# Moire period and secondary Dirac points of graphene on hBN

**Student:** Two lattices with slightly different constants, rotated by an angle, are in general incommensurate. They share no common period, so how can an electron in the graphene sheet see a superlattice?

**Lecturer:** The potential it sees can be periodic even when the pair of lattices is not. Here are the premises for the geometry.

1. Graphene is a rigid triangular Bravais lattice with constant $a$.
2. The hBN lattice follows from it by a rotation through $\varphi$, with $|\varphi|\le 30^\circ$, and a dilation by $1+\delta$, with $\delta>0$.
3. The substrate acts on the graphene electrons through a potential that depends on the local stacking alone.

Write vectors in the plane as complex numbers. The map from graphene to hBN is then multiplication by $(1+\delta)e^{i\varphi}$. A point $r$ has the same place in the hBN unit cell as the point $r\,e^{-i\varphi}/(1+\delta)$ has in the graphene cell. The local stacking is the difference between the two places:

$$u(r)=r-\frac{e^{-i\varphi}}{1+\delta}\,r=\zeta r,\qquad \zeta=1-\frac{e^{-i\varphi}}{1+\delta}.$$

A shift of $u$ by a graphene lattice vector leaves the stacking unchanged.

**Student:** So the potential repeats when $u$ has grown by a lattice vector, not when atoms coincide?

**Lecturer:** Yes. If $a_j$ is a lattice vector of graphene, the condition $\zeta L_j=a_j$ gives the moire vector $L_j=a_j/\zeta$. Division by a complex number rotates and stretches all vectors alike, so the moire lattice is triangular too. Its constant is $\lambda=a/|\zeta|$.

**Student:** Then work out $|\zeta|$. I want to see where the mismatch and the angle enter.

**Lecturer:** Multiply $\zeta$ by its complex conjugate:

$$|\zeta|^2=1-\frac{2\cos\varphi}{1+\delta}+\frac{1}{(1+\delta)^2}
=\frac{(1+\delta)^2+1-2(1+\delta)\cos\varphi}{(1+\delta)^2}.$$

Since $(1+\delta)^2+1=2(1+\delta)+\delta^2$, the numerator equals $2(1+\delta)(1-\cos\varphi)+\delta^2$. Hence

$$\boxed{\lambda=\frac{(1+\delta)\,a}{\sqrt{2(1+\delta)(1-\cos\varphi)+\delta^2}}}$$

**Student:** With two identical lattices the period diverges as the angle goes to zero. Does it do so here?

**Lecturer:** No. The term $2(1+\delta)(1-\cos\varphi)$ is never negative and vanishes at $\varphi=0$. The root is therefore at least $\delta$, and the period is bounded by

$$\lambda_{\max}=\frac{(1+\delta)a}{\delta}.$$

Take a model pair with the assumed values $a$ = 0.25 nm and $\delta$ = 0.018. Its longest period is 14.1 nm.

Towards small angles the period of the model pair levels off at $\lambda_{\max}$, while that of two identical lattices keeps growing. The curves show $\lambda$ against $\varphi$ on logarithmic axes, both for $a$ = 0.25 nm, one with $\delta$ = 0.018 and the other with $\delta=0$. At the largest angles shown they nearly coincide, because the rotation then outweighs the mismatch.

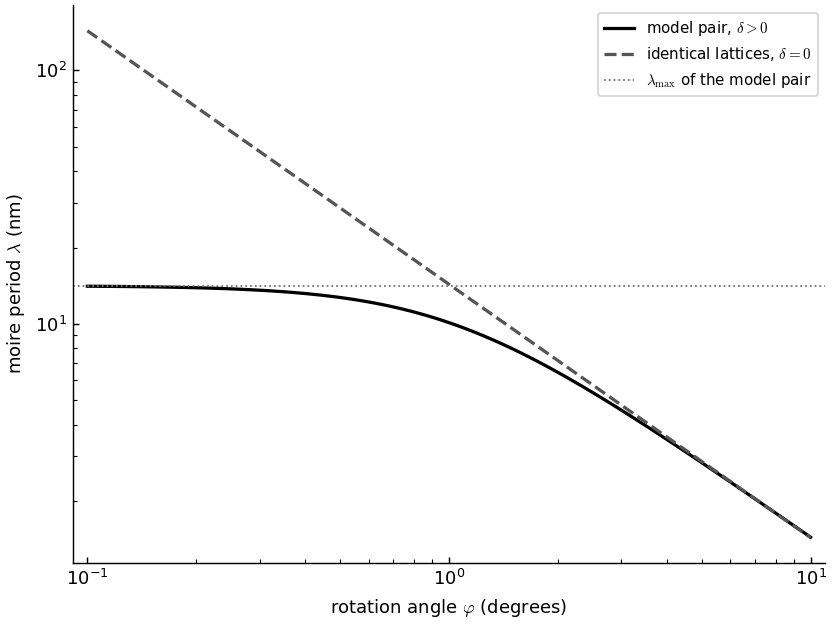

**Student:** The electrons respond to Fourier components. What are the wave vectors of this potential?

**Lecturer:** As a function of stacking, the potential is a sum of terms $e^{ig\cdot u}$, where $g$ runs over the reciprocal vectors of graphene. Inserting $u=\zeta r$ turns $g\cdot u$ into $\mathbf G\cdot\mathbf r$, where $\mathbf G$ corresponds to the complex number $\zeta^*g$. The shortest $g$ of a triangular lattice has length $4\pi/(\sqrt3\,a)$, so the shortest moire vectors have length

$$G=|\zeta|\,\frac{4\pi}{\sqrt3\,a}=\frac{4\pi}{\sqrt3\,\lambda}.$$

There are six of them, in three pairs $\pm\mathbf G$.

**Student:** Now the electrons. Which Hamiltonian do you use?

**Lecturer:** These are the electronic premises.

4. Near one valley, $H=\hbar v\,\boldsymbol\sigma\cdot\mathbf k+V(\mathbf r)$. Here $\mathbf k$ is measured from the Dirac point, and $\boldsymbol\sigma=(\sigma_x,\sigma_y)$ acts on the two sublattices.
5. $V$ is a scalar: it is real, equal on both sublattices and independent of spin. It does not couple the valleys, and its mean is zero.
6. $V$ contains the six shortest $\mathbf G$, with coefficients $V_{\mathbf G}$ of equal magnitude $w>0$ and $V_{-\mathbf G}=V_{\mathbf G}^*$. It is weak: $w\ll\hbar vG$.

The other valley is the time-reversed copy, with the energies at $\mathbf k$ and $-\mathbf k$ exchanged.

Without $V$, the states of positive energy have $E=\hbar v|\mathbf k|$ and the spinor $(1,e^{i\theta})/\sqrt2$, where $\theta$ is the direction of $\mathbf k$. The potential couples $\mathbf k$ to $\mathbf k-\mathbf G$. Bragg mixing is strongest where both have the same energy:

$$|\mathbf k|=|\mathbf k-\mathbf G|\quad\Longleftrightarrow\quad \mathbf k\cdot\mathbf G=\tfrac12G^2 .$$

This line is an edge of the moire Brillouin zone. Its point nearest to the Dirac point is the edge midpoint $M$, at $\mathbf k=\mathbf G/2$. The energy there is

$$\boxed{E_M=\frac{\hbar vG}{2}=\frac{2\pi\hbar v}{\sqrt3\,\lambda}}$$

**Student:** I object. Two degenerate plane waves coupled by $V_{\mathbf G}$ split by $2w$. You should get a gap at $M$, not a Dirac point.

**Lecturer:** That would hold for waves without a spinor. Here the matrix element carries the overlap of the two spinors:

$$\langle\mathbf k|V|\mathbf k-\mathbf G\rangle=V_{\mathbf G}\,\frac{1+e^{i(\theta'-\theta)}}{2},$$

where $\theta'$ is the direction of $\mathbf k-\mathbf G$. At $M$ the two wave vectors are $\mathbf G/2$ and $-\mathbf G/2$. Then $\theta'-\theta=\pi$, and the matrix element vanishes.

**Student:** A vanishing coupling at one point shows a crossing. It does not yet show a cone.

**Lecturer:** So expand around the point. Put the $x$ axis along $\mathbf G$ and set $\mathbf k=\mathbf G/2+\mathbf q$. To first order in $\mathbf q$, the two energies are $E_M\pm\hbar vq_x$. The directions are

$$\theta=\frac{2q_y}{G},\qquad \theta'=\pi-\frac{2q_y}{G}.$$

The overlap becomes $\tfrac12\left(1-e^{-4iq_y/G}\right)$, which is $2iq_y/G$ to first order. In the basis of the two waves,

$$H_M=E_M+\begin{pmatrix}\hbar vq_x & 2iV_{\mathbf G}q_y/G\\ -2iV_{\mathbf G}^*q_y/G & -\hbar vq_x\end{pmatrix}.$$

The second matrix is traceless and Hermitian, so its eigenvalues are plus and minus the root of the sum of the squared diagonal element and the squared magnitude of the off-diagonal element:

$$E=E_M\pm\sqrt{(\hbar vq_x)^2+(\hbar v_\perp q_y)^2},\qquad v_\perp=\frac{2w}{\hbar G}=v\,\frac{w}{E_M}.$$

This is an anisotropic Dirac cone. Along $\mathbf G$ it keeps the velocity $v$. Across $\mathbf G$ its velocity is proportional to the potential.

**Student:** And the negative energies?

**Lecturer:** Their spinors are $(1,-e^{i\theta})/\sqrt2$. The two minus signs cancel in the overlap, so the coupling is the same. The diagonal energies change sign, which gives a cone at $-E_M$. Hence the secondary Dirac points lie at $\pm E_M$ to first order in $w$.

**Student:** You kept two plane waves. The other waves enter at second order in $w$. Why should they not open a gap?

**Lecturer:** A symmetry forbids it. Define $\Theta=i\sigma_yK$, where $K$ is complex conjugation in the position representation. This operation reverses both $\boldsymbol\sigma$ and the momentum, so their product is unchanged. The real scalar $V(\mathbf r)$ is unchanged too. Therefore $\Theta$ commutes with $H$, and $\Theta^2=-1$.

By Kramers' theorem, $\psi$ and $\Theta\psi$ are orthogonal and have the same energy. $\Theta$ takes a Bloch state at $\mathbf k$ to one at $-\mathbf k$. At $M$ these wave vectors are $\mathbf G/2$ and $-\mathbf G/2$, which differ by the moire vector $\mathbf G$ and are therefore equivalent. Every level at $M$ is thus twofold degenerate within one valley. Higher orders can shift the pair in energy, but they cannot split it. The same argument at $\mathbf k=0$ protects the primary Dirac point.

**Student:** Where did you use that $V$ is a scalar?

**Lecturer:** In the statement that $\Theta$ leaves it unchanged. A term $m(\mathbf r)\sigma_z$, which distinguishes the sublattices, changes sign under $\Theta$. With such a term this proof of degeneracy no longer applies.

**Student:** Next, the filling. I have heard "four carriers per moire cell". But at $E_M$ the unperturbed Fermi line is a circle of radius $G/2$, and I count fewer.

**Lecturer:** Show me the count.

**Student:** With spin and valley, the density is $n=4\,\pi k^2/(2\pi)^2=k^2/\pi$. At $k=G/2$ this is $4\pi/(3\lambda^2)$. The moire cell has the area $A=\tfrac{\sqrt3}{2}\lambda^2$. The product is $2\pi/\sqrt3$, or 3.63 carriers per cell, not four.

**Lecturer:** Your count is right for the circle. It is inscribed in the hexagonal zone and misses the corners. The number four belongs to the whole zone. Its area is $(2\pi)^2/A$, so a full miniband holds one electron per cell for each spin and valley. Filling the first miniband above the primary Dirac point therefore takes

$$\boxed{n_0=\frac{4}{A}=\frac{8}{\sqrt3\,\lambda^2}}$$

The secondary Dirac points are where this miniband touches the second one. If the first miniband lies nowhere above the touching energy and the second nowhere below it, the density $n_0$ puts the Fermi level at the secondary Dirac points. The same density of holes does so on the negative side, under the mirrored condition.

**Student:** And if the potential is too weak for that?

**Lecturer:** Then the minibands overlap. In the limit $w\to0$ the corners of the zone lie at $|\mathbf k|=G/\sqrt3$, hence at the energy $2E_M/\sqrt3$, above $E_M$. The Fermi level at $n_0$ follows from $k=\sqrt{\pi n_0}$:

$$\frac{E_F}{E_M}=\frac{2\sqrt{\pi n_0}}{G}=\sqrt{\frac{2\sqrt3}{\pi}} .$$

This ratio is 1.050. In that limit, four carriers per cell place the Fermi level near the secondary Dirac energy, slightly above it.

**Student:** What would scanning tunnelling spectroscopy see of all this?

**Lecturer:** Assume that the differential conductance, averaged over a moire cell, is proportional to the density of states at the energy $eU$ from the Fermi level. Here $U$ is the sample bias and $e>0$, so positive $U$ probes empty states.

Near one secondary Dirac point, set $\varepsilon=E-E_M$. The contour of constant energy is an ellipse with the area $\pi\varepsilon^2/(\hbar^2vv_\perp)$ in $\mathbf q$ space. Multiplying by $4/(2\pi)^2$ gives the number of states between the cone's apex and $\varepsilon$, per unit area. Its derivative with respect to $|\varepsilon|$ is the density of states of one cone. The points $\pm\mathbf G/2$ are equivalent, so there are three distinct $M$ points, and together they contribute

$$D(\varepsilon)=\frac{6\,|\varepsilon|}{\pi\hbar^2vv_\perp}.$$

This is a V-shaped contribution that vanishes at $E_M$. It adds to whatever other parts of the minibands contribute at that energy.

**Student:** Then give me numbers for a sample rotated by 2 degrees.

**Lecturer:** Keep the assumed $a$ and $\delta$ of the model pair, and add an assumed velocity $v$ = 10⁶ m/s. Let the sheet be neutral, with its Fermi level at the primary Dirac point.

| Quantity | Formula | Model value |
|---|---|---|
| Moire period | $\lambda$ | 6.43 nm |
| Shortest moire wave vector | $G=4\pi/(\sqrt3\lambda)$ | 1.13 nm$^{-1}$ |
| Secondary Dirac energy | $E_M=\hbar vG/2$ | 371 meV |
| Density of four carriers per cell | $n_0=8/(\sqrt3\lambda^2)$ | 1.12 × 10¹³ cm$^{-2}$ |

The rotation has shortened the period from 14.1 nm to 6.43 nm. To first order in the potential, the V-shaped contributions of the secondary Dirac points are centred at the sample biases $U=\pm E_M/e$, which are +0.371 V and −0.371 V in this model.